# Where does the factor $2\sqrt{3\pi}\,(F/F_0)\,e^{(F/F_0)^2}$ in trap-assisted leakage come from?

I am modelling the off-state leakage of an InGaAs tunnel junction with a deep defect level in its high-field region. My model multiplies the emission and capture rates of the defect by a field-dependent factor built from

$$\Gamma = 2\sqrt{3\pi}\,\frac{F}{F_0}\,e^{(F/F_0)^2},\qquad F_0=\frac{\sqrt{24\,m\,(kT)^3}}{q\hbar}.$$

How does this follow from thermal excitation plus tunnelling, which conditions does it need, and what does it give at 300 K and 1.5 × 10⁵ V/cm?

---

## Answer

The rates are multiplied by $1+\Gamma$. The $1$ is emission over the band edge, and $\Gamma$ is emission through the barrier below it. The exponential comes from the energy at which thermal excitation and tunnelling together are most favourable, and the prefactor comes from the width of that maximum.

### Premises and conventions

I treat electrons and the conduction band. $q>0$ is the elementary charge, $F>0$ the magnitude of the field, and $m$ the effective mass.

1. The trap level lies $E_T$ below the conduction band edge at the trap's position. The field is uniform over at least the distance $E_T/(qF)$ on the side where the band edge falls. The trap adds no potential of its own to the barrier.
2. An electron leaves by thermal excitation to an energy $\varepsilon$ above the trap level, followed by elastic escape. The emission rate through the interval $d\varepsilon$ is $C\,e^{-\varepsilon/kT}P(\varepsilon)\,d\varepsilon$, where $C$ depends on neither $\varepsilon$ nor $F$.
3. For $\varepsilon\ge E_T$, $P=1$. For $\varepsilon<E_T$, $P$ is the WKB transmission with unit prefactor and a parabolic band of mass $m$.
4. The band states at all these energies are nondegenerate, and their electrons share one temperature and one quasi-Fermi level $\mu$ along the tunnelling path.

### Step 1: the enhancement as an integral

At zero field the barrier below the band edge has infinite length, so $P=0$ there. The zero-field emission rate is

$$e_0=C\int_{E_T}^{\infty}e^{-\varepsilon/kT}\,d\varepsilon = C\,kT\,e^{-E_T/kT}.$$

With the field on, this part remains and the energies $0<\varepsilon<E_T$ are added. Let $E=E_T-\varepsilon$ be the energy below the local band edge. Dividing by $e_0$ gives

$$\frac{e(F)}{e_0}=1+\Gamma,\qquad \Gamma=\frac1{kT}\int_0^{E_T}e^{E/kT}\,P(E)\,dE .$$

**Capture gets the same factor.** Let $e_\varepsilon$ and $c_\varepsilon$ be the emission rate of a filled trap and the capture rate of an empty trap through one energy interval. In equilibrium, detailed balance requires $e_\varepsilon f_t=c_\varepsilon(1-f_t)$, where $f_t$ is the trap occupancy. Hence

$$c_\varepsilon=e_\varepsilon\,\frac{f_t}{1-f_t}=e_\varepsilon\,\gamma\,e^{(\mu-\mathcal E_t)/kT},$$

with $\mathcal E_t$ the trap level and $\gamma$ a degeneracy ratio. By premise 4, $e_\varepsilon$ does not depend on $\mu$, while $c_\varepsilon$ is proportional to the band occupancy and so to $e^{\mu/kT}$. The relation therefore also holds when the trap itself is out of equilibrium. Its last factor is the same for every $\varepsilon$, so at fixed $\mu-\mathcal E_t$ the total capture rate is also multiplied by $1+\Gamma$.

### Step 2: the tunnelling probability

An electron at energy $E$ below the local band edge sees the barrier $E-qFx$, which ends at $x=E/(qF)$. The WKB exponent is

$$\frac{2}{\hbar}\int_0^{E/(qF)}\sqrt{2m(E-qFx)}\,dx=\frac{4\sqrt{2m}}{3\hbar qF}\,E^{3/2}.$$

Therefore

$$\Gamma=\frac1{kT}\int_0^{E_T}\exp\!\left[\frac{E}{kT}-\frac{4\sqrt{2m}}{3\hbar qF}E^{3/2}\right]dE .$$

The first term in the exponent rewards escape far below the band edge, because less thermal energy is needed. The second penalises it, because the barrier is higher and longer.

### Step 3: the saddle energy

Setting the derivative of the exponent to zero gives

$$\frac1{kT}=\frac{2\sqrt{2m}}{\hbar qF}\sqrt{E_*}\quad\Longrightarrow\quad E_*=\frac{(q\hbar F)^2}{8m(kT)^2}.$$

Now measure energy in units of $E_*$ with $u=E/E_*$, and define

$$\lambda=\frac{E_*}{kT}=\frac{(q\hbar F)^2}{8m(kT)^3},\qquad r=\frac{E_T}{E_*}.$$

The $E^{3/2}$ term becomes $\tfrac23\lambda u^{3/2}$, so that

$$\Gamma=\lambda\int_0^{r}e^{\lambda h(u)}\,du,\qquad h(u)=u-\tfrac23u^{3/2}.$$

Since $h'(u)=1-\sqrt u$, $h$ rises up to $u=1$ and falls beyond it. Its maximum is $h(1)=\tfrac13$. It lies inside the integration range when $r>1$, that is, when

$$E_*<E_T .$$

This is the condition that the thermal-tunnelling saddle falls within the trap's energy range.

### Step 4: the integral around the saddle

With $v=\sqrt u$, the distance of $h$ from its maximum factorises:

$$\tfrac13-h=\tfrac13\left(2v^3-3v^2+1\right)=\tfrac13(v-1)^2(2v+1).$$

Because $u-1=(v-1)(v+1)$, this is

$$\tfrac13-h=g(v)\,(u-1)^2,\qquad g(v)=\frac{2v+1}{3(v+1)^2}.$$

Substitute $u=1+s/\sqrt\lambda$:

$$\Gamma=\sqrt\lambda\;e^{\lambda/3}\int_{-\sqrt\lambda}^{(r-1)\sqrt\lambda}e^{-g(v)s^2}\,ds .$$

No approximation has been made since Step 2. Now let $\lambda\to\infty$ at fixed $r>1$:

- At each fixed $s$, $v\to1$ and $g\to g(1)=\tfrac14$, so the integrand tends to $e^{-s^2/4}$.
- The derivative $g'(v)=-\dfrac{2v}{3(v+1)^3}$ is not positive, so $g(v)\ge g(\sqrt r)>0$ throughout the range. The integrand is bounded by the integrable function $e^{-g(\sqrt r)s^2}$.
- Both limits of integration move to infinity.

By dominated convergence the integral tends to

$$\int_{-\infty}^{\infty}e^{-s^2/4}\,ds=2\sqrt\pi,$$

and therefore

$$\Gamma\simeq2\sqrt{\pi\lambda}\;e^{\lambda/3},$$

where $\simeq$ means that the ratio of the two sides tends to 1 in this limit.

### Step 5: the characteristic field

The exponent $\lambda/3$ is a squared field ratio:

$$\frac\lambda3=\frac{(q\hbar F)^2}{24m(kT)^3}=\left(\frac F{F_0}\right)^2,\qquad F_0=\frac{\sqrt{24m(kT)^3}}{q\hbar}.$$

Inserting $\lambda=3(F/F_0)^2$ gives

$$\boxed{\;\Gamma\simeq2\sqrt{3\pi}\,\frac F{F_0}\,\exp\!\left[\left(\frac F{F_0}\right)^2\right],\qquad E_*<E_T\;}$$

The trap depth has dropped out. It enters through the condition $E_*=3kT\,(F/F_0)^2<E_T$.

### Step 6: from the rates to the leakage

In a depleted region where capture is neglected, let $e_n$ be the rate at which a filled trap emits its electron to the conduction band, and $e_p$ the rate at which an empty trap is refilled from the valence band. Steady state requires $e_nf_t=e_p(1-f_t)$, so $N_t$ traps per volume generate

$$G=N_te_nf_t=N_t\,\frac{e_ne_p}{e_n+e_p}$$

pairs per volume and time. For $e_n\ll e_p$ this becomes $G\approx N_te_n$. If that inequality also holds with the field on, the generation rate is multiplied by the electron factor $1+\Gamma$.

### Numbers for your junction

I use a model InGaAs junction with an assumed effective mass of 0.04 electron masses and an assumed trap depth $E_T$ of 0.35 eV. The results belong to this model. The temperature is 300 K and the field is 1.5 × 10⁵ V/cm.

| Quantity | Value |
|---|---|
| $kT$ | 25.9 meV |
| $F_0$ | 1.48 × 10⁵ V/cm |
| $F/F_0$ | 1.02 |
| $E_*$ | 80.2 meV |
| Tunnelling distance at the saddle, $E_*/(qF)$ | 5.34 nm |
| Uniform-field length required, $E_T/(qF)$ | 23.3 nm |
| $\Gamma$ from the boxed formula | 17.5 |
| $\Gamma$ from the integral of Step 2 | 16.2 |

The saddle lies inside the energy range, since $E_*<E_T$. Here $\lambda$ is 3.10, a finite value, so the limit in Step 4 does not by itself fix the error. Direct integration does: the boxed formula exceeds the integral by 8.3 %.

With the boxed formula, the field multiplies the emission and capture rates by $1+\Gamma$ = **18.5**. Under the conditions of Step 6, the trap-assisted generation rate rises by the same factor.

The plot below compares $\Gamma$ from the boxed formula with the integral of Step 2 as the field varies, at 300 K, an effective mass of 0.04 electron masses and a trap depth of 0.35 eV. The vertical line at 313 kV/cm marks $E_*=E_T$. Beyond it the saddle lies outside the trap's energy range, and the boxed formula increasingly overestimates the enhancement.

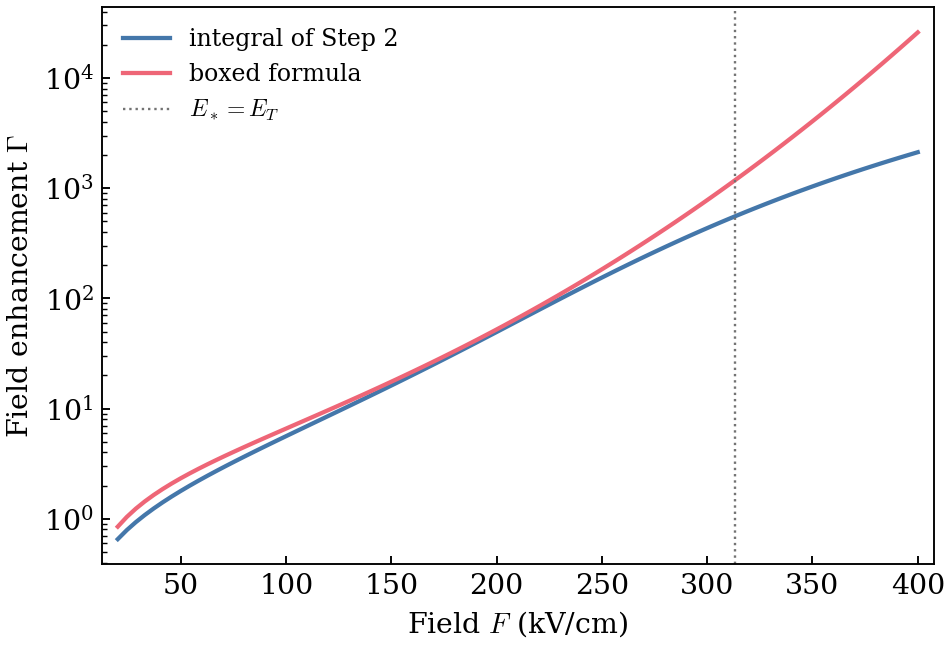

